# Carrier-number noise of a thin-film transistor from insulator traps

> **The line under comment.** For an n-channel transistor of width $W$ and length $L$ at small drain voltage,
> $$\frac{S_I}{I^2}=\left(\frac{g_m}{I}\right)^2\frac{q^2k_BT\,N_t\,a}{W L\,C_i^2\,f},\qquad \tau=\tau_0e^{x/a}.$$
> Well above threshold and at constant mobility it falls as $(V_G-V_T)^{-2}$.

**Symbols.** $q>0$ is the elementary charge, $C_i$ the insulator capacitance per area and $t$ the insulator thickness. The depth $x$ runs from the channel into the insulator, $s$ from source to drain, and $y$ across the width. The frequency is $f$, with $\omega=2\pi f$. Spectra are one-sided and per hertz, so that $\int_0^\infty S\,df$ is the variance. The overdrive is $U=V_G-V_T$, where $V_T$ contains the mean trapped charge. The transconductance $g_m=\partial I/\partial V_G$ is taken at fixed trap occupancy. The current $I$ counts as positive from drain to source.

**Premises.**

- *Channel.* The gradual-channel relation $qn=C_iu$ holds, with local overdrive $u=U-V(s)-\delta$. Here $V$ is the channel potential and $\delta$ the local threshold shift due to fluctuations of trapped charge. The sheet conductance $\sigma(u)$ depends on $u$ alone, so trapped charge changes the number of carriers and adds no scattering of its own.
- *Electrostatics.* Gate and channel act as conducting plates on either side of an insulator of uniform permittivity. $W$ and $L$ are much larger than $t$.
- *Traps.* Their density $N_t$ per volume and energy is uniform. Each trap holds zero or one electron, is independent of the others, and has the mean occupancy set by the local Fermi level $E_F$ of the channel.
- *Kinetics.* The relaxation time is $\tau=\tau_0e^{x/a}$ at every trap energy.
- *Signals.* Terminal voltages are fixed, fluctuations are treated to first order, and the frequency is low enough for the total current to be the same through every cross-section.

## 1. On "traps": the spectrum of one of them

Let $\theta$ be the occupancy, 0 or 1. An empty trap captures at rate $c$, and a full one emits at rate $e$. The mean after a known start obeys

$$\frac{d\langle\theta\rangle}{dt'}=c\,(1-\langle\theta\rangle)-e\,\langle\theta\rangle=-\frac{\langle\theta\rangle-p}{\tau},\qquad \frac1\tau=c+e,\quad p=\frac{c}{c+e},$$

where $t'$ is time. Since $\theta^2=\theta$, the variance is $p-p^2=p(1-p)$. A deviation from the mean decays as $e^{-t'/\tau}$, so the covariance at delay $t'$ is $p(1-p)e^{-|t'|/\tau}$. The Wiener–Khinchin theorem for a stationary process gives the one-sided spectrum

$$S_\theta=4\int_0^\infty p(1-p)\,e^{-t'/\tau}\cos\omega t'\,dt'=p(1-p)\,\frac{4\tau}{1+\omega^2\tau^2}.$$

The factor 4 belongs to the one-sided convention: integrating this expression over $f$ from 0 to $\infty$ returns $p(1-p)$. A two-sided spectrum has half this height.

## 2. On "$\tau=\tau_0e^{x/a}$": what is assumed about energy

Detailed balance fixes the ratio $c/e=e^{-(E-E_F)/k_BT}$, and hence

$$p(E)=\frac{1}{1+e^{(E-E_F)/k_BT}}.$$

It leaves the sum $c+e$ free. The statement that $\tau$ depends on depth alone is therefore a separate premise.

Elastic tunnelling between channel states and a trap with a single electron state can satisfy it. Capture needs an occupied channel state at the trap energy, so $c=\nu p$. Emission needs an empty one, so $e=\nu(1-p)$. The two fractions add to one and $1/\tau=\nu$. If the rate constant $\nu$ does not vary with energy, neither does $\tau$.

## 3. On "$a$": a length of the rate, not of the wave function

Under a rectangular barrier of height $\Phi$, an electron of tunnelling mass $m$ has an amplitude that decays as $e^{-\kappa x}$, with $\kappa=\sqrt{2m\Phi}/\hbar$. Take the tunnelling rate as proportional to the squared amplitude, $\nu\propto e^{-2\kappa x}$. Comparison with $1/\tau\propto e^{-x/a}$ gives

$$a=\frac{1}{2\kappa}=\frac{\hbar}{2\sqrt{2m\Phi}}.$$

The spectrum is proportional to $a$. Inserting the amplitude's decay length $1/\kappa$ in its place would double the predicted noise.

## 4. On "$k_BT$": which traps count

A trap far below $E_F$ stays full and one far above stays empty. The weight $p(1-p)$ expresses this, and differentiation of $p(E)$ gives

$$p(1-p)=-k_BT\,\frac{dp}{dE}.$$

With $N_t$ uniform over the energies that contribute, the limits may be extended to infinity:

$$\int_{-\infty}^{\infty}N_t\,p(1-p)\,dE=N_tk_BT\,\big[p(-\infty)-p(\infty)\big]=N_tk_BT.$$

The unit of $N_t$ is thus one per volume and energy, and $N_tk_BT$ is a volume density. A field in the insulator shifts the trap energies with depth. The integral is unaffected, because the shifted density is the same uniform density.

## 5. On "$1/f$": the sum over depth

Independent traps add their spectra. From $\tau=\tau_0e^{x/a}$ follows $dx=a\,d\tau/\tau$. For traps between the interface and a depth at which $\tau=\tau_m$,

$$\int\frac{4\tau}{1+\omega^2\tau^2}\,dx=4a\int_{\tau_0}^{\tau_m}\frac{d\tau}{1+\omega^2\tau^2}=\frac{4a}{\omega}\big[\arctan\omega\tau_m-\arctan\omega\tau_0\big].$$

For $\omega\tau_0\to0$ and $\omega\tau_m\to\infty$ the bracket tends to $\pi/2$, and the integral becomes $2\pi a/\omega=a/f$. The number $N$ of trapped electrons under the whole channel then has the spectrum

$$S_N=WL\,N_tk_BT\,\frac{a}{f}.$$

The factors $2\pi$ cancel because the spectrum is per hertz and is written with $f$.

## 6. On "$q/C_i$": how many channel electrons one trapped electron removes

A trapped electron is a point charge, whereas $C_i$ describes uniform sheets. The two are joined by superposition. A uniform charged sheet at depth $x$ consists of laterally displaced copies of the same point charge. Hence the fraction of a point charge that is imaged, in total, on the channel equals the fraction of the sheet's charge imaged there.

For the sheet, hold both plates at fixed potential and consider the change caused by the added charge. The voltage changes across the two parts of the insulator are equal, so the added fields on the two sides satisfy

$$E_{\rm ch}\,x=E_{\rm gate}\,(t-x).$$

By Gauss's law the image charges are proportional to these fields. The channel's share is therefore $(t-x)/t=1-x/t$. One additional trapped electron removes $1-x/t$ channel electrons in total. In terms of the local threshold shift,

$$C_i\iint\delta\,ds\,dy=q\left(1-\frac xt\right).$$

## 7. On "$g_m/I$": why a local disturbance acts through a terminal quantity

The current per width is $J=\sigma(u)\,\partial V/\partial s$. A shift $\delta(s,y)$ changes the channel potential from $V(s)$ to $V(s)+\eta(s,y)$. With $u_0=U-V(s)$ and $\sigma'=d\sigma/du$, the first-order change is

$$\delta J=\sigma(u_0)\frac{\partial\eta}{\partial s}-\sigma'(u_0)\,(\delta+\eta)\frac{dV}{ds}.$$

Because $d\sigma(u_0)/ds=-\sigma'(u_0)\,dV/ds$, the terms in $\eta$ combine into a derivative:

$$\delta J=\frac{\partial}{\partial s}\big[\sigma(u_0)\,\eta\big]-\sigma'(u_0)\,\delta\,\frac{dV}{ds}.$$

Integrate over $y$ and $s$. No current leaves through the side edges, so $\delta I=\int\delta J\,dy$ is the same at each $s$. The potentials of source and drain are fixed, so $\eta$ vanishes at both ends and the derivative term drops out. With $dV/ds=I/(W\sigma)$,

$$\frac{\delta I}{I}=-\frac{1}{WL}\iint\frac{\sigma'(u_0)}{\sigma(u_0)}\,\delta\,ds\,dy.$$

At small drain voltage $V_D$, $u_0$ tends to $U$ everywhere. There $I=(W/L)\,\sigma(U)V_D$ and $g_m=(W/L)\,\sigma'(U)V_D$, so $\sigma'/\sigma=g_m/I$. This factor leaves the integral, and the lateral shape of $\delta$ no longer matters. With the result of comment 6, summed over traps $j$,

$$\frac{\delta I}{I}=-\frac{g_m}{I}\,\frac{q}{WLC_i}\sum_j\left(1-\frac{x_j}{t}\right)(\theta_j-p_j).$$

For contributing traps at depths much smaller than $t$, the bracket $1-x_j/t$ tends to one. The sum is then the fluctuation of $N$, and

$$\frac{S_I}{I^2}=\left(\frac{g_m}{I}\right)^2\frac{q^2S_N}{(WLC_i)^2}=\left(\frac{g_m}{I}\right)^2\frac{q^2k_BT\,N_t\,a}{WL\,C_i^2\,f}.$$

This is the line under comment. The factor to the right of $(g_m/I)^2$ is the equivalent gate-voltage spectrum $S_V$. One power of $WL$ survives because the number variance grows with area, while the voltage per electron falls inversely with area.

## 8. On "falls as $(V_G-V_T)^{-2}$": where mobility enters

Constant mobility $\mu$ means $\sigma=\mu C_iu$, so that $g_m/I=1/U$ at small drain voltage. With $N_t$ and $a$ independent of gate voltage, $S_I/I^2\propto U^{-2}$.

If the mobility instead grows as $u^\gamma$ with constant $\gamma$, then $\sigma\propto u^{1+\gamma}$ and

$$\frac{g_m}{I}=\frac{1+\gamma}{U}.$$

The exponent $-2$ remains, but the noise is multiplied by $(1+\gamma)^2$. A trap density extracted with $1/U$ in place of the actual $g_m/I$ would be too large by that factor.

## 9. On the depth that was dropped

The factor $1-x/t$ can be kept. Set $z=\ln\omega\tau$ and define the depth at which $\omega\tau=1$,

$$x_f=a\ln\frac{1}{\omega\tau_0},\qquad x=x_f+az.$$

The integrand of comment 5 becomes

$$\frac{4\tau}{1+\omega^2\tau^2}=\frac{2}{\omega}\,\frac{1}{\cosh z}.$$

Contributions are therefore centred on $x_f$ and spread over a depth of order $a$. When $x_f$ and $t-x_f$ are both many times $a$, the limits in $z$ may be extended to infinity. The normalised weight $1/(\pi\cosh z)$ has mean 0 and mean square $\pi^2/4$. Averaging $(1-x/t)^2$ with it multiplies the spectrum by

$$D=\left(1-\frac{x_f}{t}\right)^2+\frac{\pi^2a^2}{4t^2}.$$

Lower frequencies probe deeper traps, whose charge is imaged more on the gate. Through $x_f$, the factor $D$ thus adds a logarithmic frequency dependence to $1/f$.

## 10. On "small drain voltage"

For constant mobility the local formula of comment 7 also covers a finite $V_D<U$, provided that $u_0$ varies little over the lateral extent of one trap's shift. Now $\sigma'/\sigma=1/u_0$ varies along the channel. Summing independent traps replaces $(g_m/I)^2$ by the average of $1/u_0^2$ over $s$. Put $v=V_D/U$. Integration of $I=W\mu C_iu_0\,dV/ds$ gives

$$u_0^2=U^2\left[1-(2v-v^2)\frac sL\right],\qquad \frac1L\int_0^L\frac{ds}{u_0^2}=\frac{-\ln(1-v)}{U^2\,v\,(1-v/2)}.$$

The terminal quantities are $I=(W/L)\mu C_i(UV_D-V_D^2/2)$ and $g_m=(W/L)\mu C_iV_D$, so

$$\frac{g_m}{I}=\frac{1}{U(1-v/2)}.$$

The ratio of the local average to $(g_m/I)^2$ is

$$B=-\frac{(1-v/2)\ln(1-v)}{v}=1+\frac{v^2}{12}+\dots$$

The term linear in $v$ cancels if the actual $g_m/I$ is used. As $v\to1$, $B$ diverges logarithmically, because the gradual-channel carrier density vanishes at the drain. The line under comment must not be carried into saturation on these premises.

The plot below compares the local average of $1/u_0^2$ with the terminal $(g_m/I)^2$ at constant mobility; both are multiplied by $U^2$, so that they depend on $v$ alone. The two curves leave the small-voltage limit together and stay close at moderate $v$. Towards $v=1$ they separate, as the local average diverges while the terminal expression stays finite.

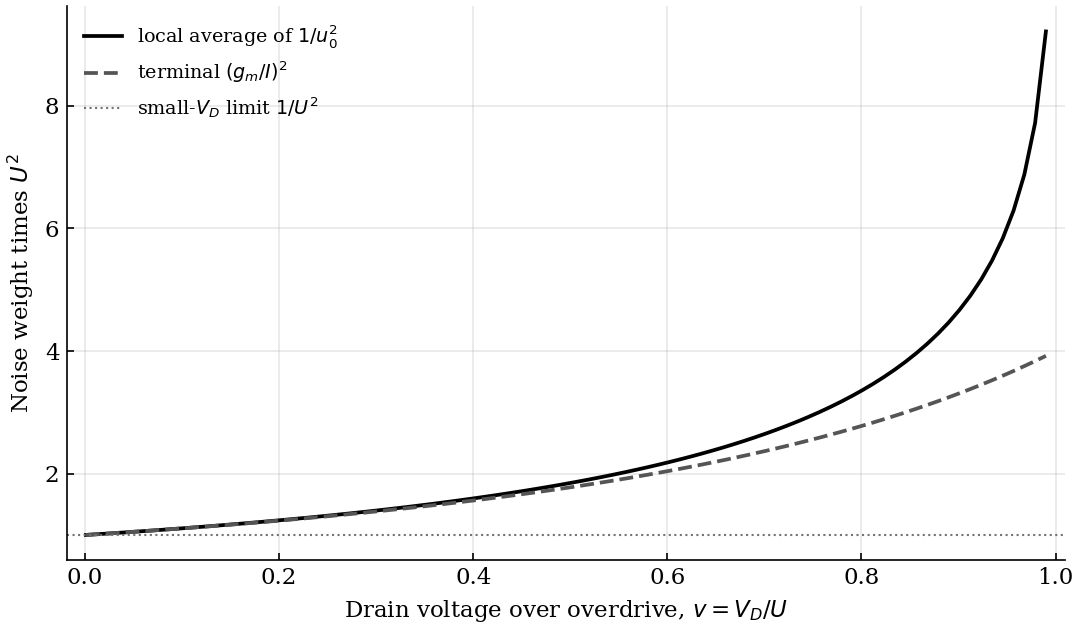

## 11. A number: ZnO channel, aluminium oxide insulator

Consider a model transistor with a ZnO channel and an aluminium oxide gate insulator. The conditions are:

| Given quantity | Value |
|---|---|
| temperature | 300 K |
| frequency | 10 Hz |
| channel width, length | 100 µm, 10 µm |
| insulator thickness | 50 nm |
| overdrive $U$ | 5 V |
| drain voltage $V_D$ | 0.1 V |

The material parameters are assumed, so the results belong to the model:

| Assumed quantity | Value |
|---|---|
| relative permittivity of the insulator | 8 |
| trap density $N_t$ | 10¹⁸ cm⁻³ eV⁻¹ |
| tunnelling mass | 0.3 electron masses |
| barrier height $\Phi$ | 2.5 eV |
| shortest relaxation time $\tau_0$ | 10⁻¹⁰ s |

Constant mobility is assumed as well; its value cancels from $S_I/I^2$.

**Lengths.** Comment 3 gives $a$ = 0.113 nm. At the chosen frequency $\omega\tau_0$ = 6.28 × 10⁻⁹, and the contributing traps are centred on $x_f$ = 2.13 nm.

**Gate-voltage spectrum.** With $C_i=\varepsilon_r\varepsilon_0/t$, where $\varepsilon_r$ is the relative permittivity, the capacitance corresponds to $C_i/q$ = 8.84 × 10¹¹ electrons per cm² and volt. The equivalent gate-voltage spectrum is $S_V$ = 3.73 × 10⁻¹² V²/Hz.

**Current spectrum.** The finite drain voltage gives $g_m/I=1/(U-V_D/2)$ = 0.202 V⁻¹. The line under comment then yields

$S_I/I^2$ = 1.52 × 10⁻¹³ Hz⁻¹.

**Corrections.** The depth factor is $D$ = 0.917 and the drain-voltage factor is $B$ = 1.00003. Their product with the preceding value is

$S_I/I^2$ = 1.39 × 10⁻¹³ Hz⁻¹.

In this model the depth of the traps lowers the noise, and it changes the result more than the finite drain voltage does.